# Response of a London-orbital attraction integral: a donor pair in a strong magnetic field

One electron is shared by two ionised donors in a magnetic field and is described by one London orbital on each donor. In which direction, and by what factor, does the Coulomb attraction integral between the two orbitals change when the field, its direction, the donor spacing, the position of the attracting charge or the orbital width is changed?

## Model and conventions

The host is a model semiconductor with one isotropic parabolic band, an assumed effective mass $m^*$ of 0.05 electron masses and an assumed relative permittivity $\varepsilon$ of 15. The donors are fixed point charges $+e$, the field is uniform and static, and spin is left out. All numbers belong to this model. Lengths, energies and fields are measured in

$$a^*=\varepsilon\,\frac{m_e}{m^*}\,a_0,\qquad E^*=\frac{m^*}{m_e\varepsilon^2}\,E_h,\qquad B^*=\frac{\hbar}{e\,a^{*2}},$$

where $a_0$ is the Bohr radius and $E_h$ the Hartree energy. These units are 15.9 nm, 6.05 meV and 2.61 T. In them the Hamiltonian is that of H$_2^+$ with fixed nuclei:

$$H=\tfrac12(-i\nabla+\mathbf A)^2-\frac1{|\mathbf r-\mathbf C_1|}-\frac1{|\mathbf r-\mathbf C_2|},\qquad \mathbf A(\mathbf r)=\tfrac12\mathbf B\times(\mathbf r-\mathbf O).$$

Here $\mathbf O$ is the gauge origin. The donors sit at $\mathbf C_1=+\tfrac d2\hat{\mathbf x}$ and $\mathbf C_2=-\tfrac d2\hat{\mathbf x}$, and the field $\mathbf B=B(\cos\theta\,\hat{\mathbf x}+\sin\theta\,\hat{\mathbf z})$ makes the angle $\theta$ with the pair axis.

The basis functions are normalised spherical Gaussians with a London phase:

$$\chi_j(\mathbf r)=\left(\frac p\pi\right)^{3/4}\exp\!\left[-i\mathbf A(\mathbf C_j)\cdot\mathbf r-\tfrac p2|\mathbf r-\mathbf C_j|^2\right],\qquad p>0.$$

When $-i\nabla+\mathbf A$ acts on $\chi_j$, the phase replaces $\mathbf A$ by $\tfrac12\mathbf B\times(\mathbf r-\mathbf C_j)$. The gauge origin also cancels from the product of the two orbitals, which is a Gaussian at the midpoint $\mathbf P$ times a plane wave:

$$\chi_1^*\chi_2=\left(\frac p\pi\right)^{3/2}e^{-pd^2/4}\,e^{i\mathbf k\cdot\mathbf r-p|\mathbf r-\mathbf P|^2},\qquad \mathbf k=\tfrac12\mathbf B\times(\mathbf C_1-\mathbf C_2)=\tfrac12Bd\sin\theta\;\hat{\mathbf y}.$$

With $\mathbf P$ at the origin, the overlap is $S=\langle\chi_1|\chi_2\rangle=\exp(-pd^2/4-k^2/4p)$. The quantity to be followed is

$$U=\int\frac{\chi_1^*\chi_2}{|\mathbf r-\mathbf C|}\,d^3r .$$

A unit positive charge at $\mathbf C$ contributes $-U$ to the off-diagonal element of the Hamiltonian matrix.

## The integral

For real $\mathbf k$ and any centres $\mathbf P$ and $\mathbf C$, define

$$I=\int\frac{e^{i\mathbf k\cdot\mathbf r-p|\mathbf r-\mathbf P|^2}}{|\mathbf r-\mathbf C|}\,d^3r,\qquad \mathbf R=\mathbf P-\mathbf C .$$

Insert $1/s=(2/\sqrt\pi)\int_0^\infty e^{-v^2s^2}dv$ with $s=|\mathbf r-\mathbf C|$. The combined integral converges absolutely, so the integration over $\mathbf r$ may be done first. Completing the square in each Cartesian direction gives

$$I=\frac{2}{\sqrt\pi}\,e^{i\mathbf k\cdot\mathbf P}\int_0^\infty\left(\frac{\pi}{p+v^2}\right)^{3/2}\exp\!\left[-\frac{pv^2R^2+k^2/4+iv^2\,\mathbf k\cdot\mathbf R}{p+v^2}\right]dv .$$

Substitute $t^2=v^2/(p+v^2)$, for which $(p+v^2)^{-3/2}dv=dt/p$, and introduce three pure numbers:

$$u=pR^2,\qquad \kappa=\frac{k^2}{4p},\qquad w=\mathbf k\cdot\mathbf R .$$

Then

$$I=\frac{2\pi}{p}\,e^{i\mathbf k\cdot\mathbf P}\,G,\qquad G=\int_0^1e^{-ut^2-\kappa(1-t^2)-iwt^2}\,dt .\tag{1}$$

In terms of the Boys function $F_0(T)=\int_0^1e^{-Tt^2}dt$, which this integral defines for every complex $T$, the result is

$$I=\frac{2\pi}{p}\,e^{i\mathbf k\cdot\mathbf P-k^2/4p}\,F_0(T),\qquad T=pR^2-\frac{k^2}{4p}+i\,\mathbf k\cdot\mathbf R .\tag{2}$$

For the two London orbitals it becomes

$$U=2\sqrt{p/\pi}\;S\,F_0(T).\tag{3}$$

## Three tools for prediction

### The bound

In (1) the factor $e^{-iwt^2}$ has unit modulus, and $e^{-\kappa(1-t^2)}$ is at most 1. Dropping them in turn gives

$$|I|\le\frac{2\pi}{p}\,e^{-\kappa}F_0(u-\kappa)\le\frac{2\pi}{p}\,F_0(pR^2).\tag{4}$$

The first step is an equality for $w=0$, and the second for $k=0$. At fixed exponent and geometry, a field therefore cannot raise $|U|$ above its zero-field value.

### The asymptote

Put $y=1-t^2$ and $z=-T$ in (1). When $k$ grows at fixed $p$ and $\mathbf R$, the real part of $z$ grows as $k^2$ and the imaginary part at most as $k$. Watson's lemma then applies, with $(1-y)^{-1/2}=1+y/2+\dots$:

$$G=\frac{e^{-u-iw}}{2}\int_0^1\frac{e^{-zy}}{\sqrt{1-y}}\,dy=\frac{e^{-u-iw}}{2z}\left[1+\frac1{2z}+O(z^{-2})\right].$$

Since $z/\kappa\to1$ and $\mathbf k\cdot\mathbf P-w=\mathbf k\cdot\mathbf C$,

$$I\sim\frac{4\pi}{k^2}\,e^{i\mathbf k\cdot\mathbf C-pR^2}\qquad(k\to\infty).\tag{5}$$

This is the Fourier transform $4\pi/k^2$ of the Coulomb potential, multiplied by the value of the rest of the integrand at the charge. The attraction integral decays algebraically, whereas the overlap decays as $e^{-\kappa}$. For $w=0$, expanding $z=\kappa-u$ shows that the first correction multiplies (5) by $1+(u+\tfrac12)/\kappa$, so the asymptote requires $\kappa\gg u+\tfrac12$.

### The slope

Let the attracting charge be one of the two donors. Then $\mathbf R$ lies along the pair axis and is perpendicular to $\mathbf k$, so $w=0$ and

$$u=\frac{pd^2}{4},\qquad \kappa=\frac{B^2d^2\sin^2\theta}{16p},\qquad T=u-\kappa,\qquad S=e^{-u-\kappa}.$$

For real $T$, let $\langle\cdot\rangle$ denote an average over $0\le t\le1$ with the positive weight $e^{-Tt^2}/F_0(T)$. Differentiation gives

$$\frac{d\ln F_0}{dT}=-\langle t^2\rangle,\qquad \frac{d\langle t^2\rangle}{dT}=-\sigma^2,\qquad \sigma^2=\langle t^4\rangle-\langle t^2\rangle^2>0 .$$

At $T=0$ the weight is uniform and $\langle t^2\rangle=\tfrac13$, so $0<\langle t^2\rangle\le\tfrac13$ for $T\ge0$. Mark values after a change with a prime, and differences with $\Delta$. If $p$ is fixed and neither $T$ nor $T'$ is negative, the mean value theorem applied to (3) gives

$$\frac{U'}{U}=\frac{S'}{S}\,e^{-\mu\,\Delta T},\qquad 0<\mu\le\tfrac13 .\tag{6}$$

The two limits of $\mu$ bracket the response without an evaluation of the Boys function.

## Reference state

Take an assumed exponent $p$ = 1, a spacing $d$ = 2 (31.8 nm) and a field $B$ = 1 (2.61 T) at $\theta=\pi/2$. The attracting charge is the donor at $\mathbf C_1$. Then $u$ = 1, $\kappa$ = 0.250 and $T$ = 0.750. Equation (3) gives $U$ = 1.56 meV, against 1.87 meV at zero field. Changes 1 to 4 each start from this state.

## Change 1: double the field

**Reasoning.** The wave number doubles, so $\kappa$ is quadrupled while $u$ stays fixed. Thus $\Delta T=-\Delta\kappa$ with $\Delta\kappa$ = 0.750, which brings $T'$ to zero. Equation (6) reads $U'/U=e^{-(1-\mu)\Delta\kappa}$. The integral falls, but by a smaller fraction than the overlap, and the ratio lies between 0.472 and 0.607.

**Calculation.** With $F_0(0)=1$, equation (3) gives $U'$ = 0.923 meV. The ratio is 0.592, a loss of 41 percent.

## Change 2: tilt the field toward the pair axis

**Reasoning.** Turn the field to $\theta=\pi/6$. The component along the axis drops out of $\mathbf k$, so $\kappa$ falls to one quarter of its value. The plane wave oscillates more slowly across the Gaussian and $U$ rises. Equation (6) puts the ratio between 1.13 and 1.21. The bound (4) caps it at 1.20 for any tilt, and this cap is reached at $\theta=0$, where $k$ vanishes at every field strength.

**Calculation.** The new argument is $T'$ = 0.938, and $U'$ = 1.79 meV. The ratio is 1.15, a gain of 15 percent.

## Change 3: move the donors apart

**Reasoning.** Increase $d$ to 2.5 (39.7 nm). Both $u$ and $\kappa$ scale as $d^2$, so $T$ scales in the same way and keeps its sign. The overlap falls, and the positive $\Delta T$ lowers the Boys function too. This time $U$ falls by a larger fraction than the overlap, and (6) puts the ratio between 0.430 and 0.495.

**Calculation.** With $T'$ = 1.17, the integral is $U'$ = 0.693 meV and the ratio is 0.444. At zero field the same displacement gives the ratio 0.499, so the field makes the integral more sensitive to this change of spacing.

## Change 4: move the attracting charge off the axis

**Reasoning.** Keep the orbitals and evaluate $U$ for a third unit charge at the same distance $d/2$ from the midpoint. This leaves $u$ and $\kappa$ unchanged. Anywhere on that circle in the $xz$ plane, $w$ is zero and $U$ keeps its reference value. At $\mathbf C=-\tfrac d2\hat{\mathbf y}$, however, $\mathbf R$ is parallel to $\mathbf k$, so $w$ = 1 and $T$ is complex.

By the first inequality in (4), the modulus falls. For $0<w<\pi/2$ the integrand of (1) has a positive real part and a negative imaginary part, so the phase of $U$ relative to $S$ is negative. For the size, write the ratio as an average with the reference weight and expand its logarithm:

$$\frac{U'}{U}=\langle e^{-iwt^2}\rangle,\qquad \ln\frac{U'}{U}=-iw\langle t^2\rangle-\tfrac12w^2\sigma^2+O(w^3).$$

The phase responds in first order and the modulus in second order. With $\langle t^2\rangle$ = 0.272 and $\sigma^2$ = 0.0749, the predicted phase is −0.272 rad and the predicted modulus ratio is 0.963.

**Calculation.** Equation (1) gives a phase of −0.268 rad and a modulus ratio of 0.963. Reversing the field reverses $w$ and conjugates $U'$, which changes the sign of the phase and preserves the modulus.

## Change 5: double an already large field

**Reasoning.** Return the charge to the donor, keep $p$ fixed, and start from $B$ = 8 (20.9 T). Now $\kappa$ = 16 and $T$ = −15. The argument is negative, so (6) does not apply. With $\kappa\gg u+\tfrac12$, equation (5) gives

$$U\approx\sqrt{\frac p\pi}\;\frac{e^{-2u}}{\kappa}\;\propto\;\frac1{B^2}.\tag{7}$$

Doubling the field should reduce $U$ to about one quarter. The correction factor $1+(u+\tfrac12)/\kappa$ is larger at the starting field than at the doubled field, which lowers the prediction to 0.234.

**Calculation.** Equation (1) gives $U$ = 31.9 µeV before the change and $U'$ = 7.39 µeV after it, a ratio of 0.231. The overlap is multiplied by 1.43 × 10⁻²¹ in the same step. In (3), the growth of $F_0$ at negative argument cancels the factor $e^{-\kappa}$ in $S$. The ratio $U/S$ therefore grows without limit at fixed $p$, and a small overlap is no sufficient reason to discard the attraction integral.

## Change 6: let the orbital contract with the field

**Reasoning.** Start again from $B$ = 8 and raise the exponent to $p'=B/2$. Across the field, the Gaussian then has the profile $e^{-B\rho^2/4}$ of the lowest Landau orbital, where $\rho$ is the distance from the field line through the donor. At $\theta=\pi/2$ this choice makes $u'=\kappa'=Bd^2/8$, so $T'=0$. It also minimises $u+\kappa$ with respect to $p$, so the overlap rises.

The starting value (7), however, is set by the orbital product at the donor, which carries the factor $e^{-2u}$, and contraction reduces this factor. Dividing (3) at $T'=0$ by (7) gives

$$\frac{U'}{U}\approx2\kappa\,\sqrt{\frac{p'}{p}}\;e^{-2(u'-u)} .$$

With $u'$ = 4, the exponential outweighs the prefactor and the estimate is 0.159. The attraction integral and the overlap should move in opposite directions.

**Calculation.** The overlap is multiplied by 8100, while the attraction integral falls to $U'$ = 4.58 µeV, a ratio of 0.143. The estimate is too high by the factor 1.11, which is the factor by which the starting integral exceeds (7). If the exponent follows $p=B/2$ at every field, (3) becomes

$$U=\sqrt{\frac{2B}{\pi}}\;e^{-Bd^2/4}.$$

This decay is exponential in $B$. The $1/B^2$ law of Change 5 rests on the premise of a fixed exponent.

Compared with an orbital of fixed exponent $p$ = 1, the contracting orbital gives a similar $U$ at moderate fields and a far smaller one at large fields, as the plot shows for $d$ = 2, $\theta=\pi/2$ and the charge at a donor. At fixed exponent, $U$ starts just below its zero-field value and approaches the asymptote (7) well beyond $B$ = 2.45, where $\kappa=u+\tfrac12$. With $p=B/2$ it falls ever more steeply on the logarithmic axes and follows no power law.

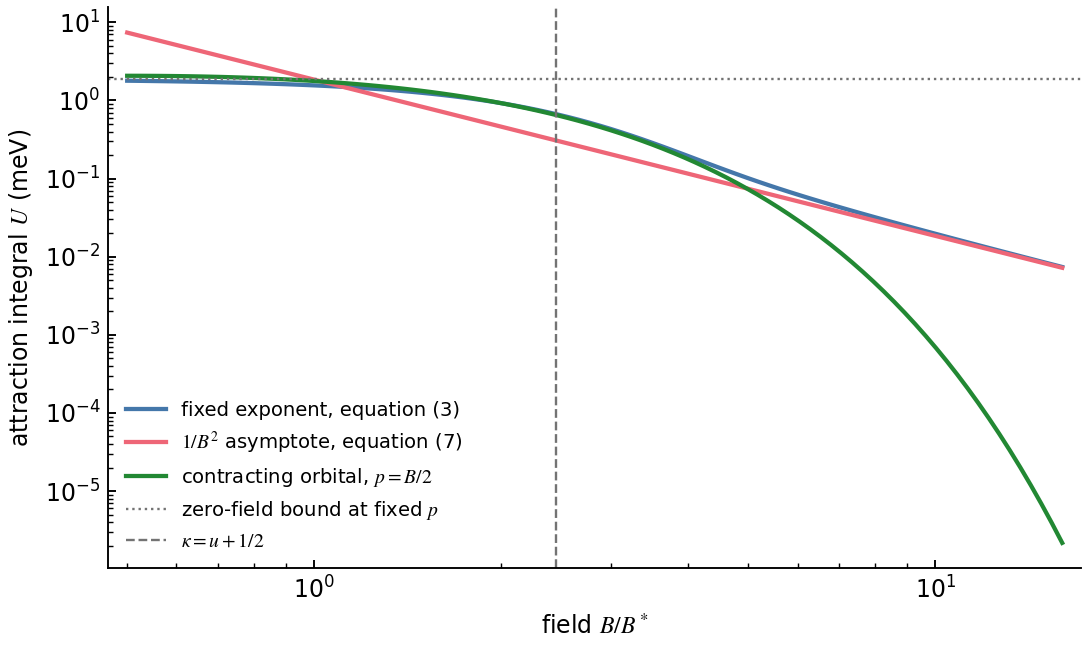

## The responses compared

| Change | Starting $B/B^*$ | Overlap ratio | Predicted $\lvert U'/U\rvert$ | Calculated $\lvert U'/U\rvert$ |
|---|---|---|---|---|
| 1. Field doubled | 1 | 0.472 | 0.472 to 0.607 | 0.592 |
| 2. Field tilted to $\pi/6$ | 1 | 1.21 | 1.13 to 1.20 | 1.15 |
| 3. Spacing increased | 1 | 0.495 | 0.430 to 0.495 | 0.444 |
| 4. Charge moved off axis | 1 | 1 | 0.963 | 0.963 |
| 5. Large field doubled | 8 | 1.43 × 10⁻²¹ | 0.234 | 0.231 |
| 6. Exponent raised to $B/2$ | 8 | 8100 | 0.159 | 0.143 |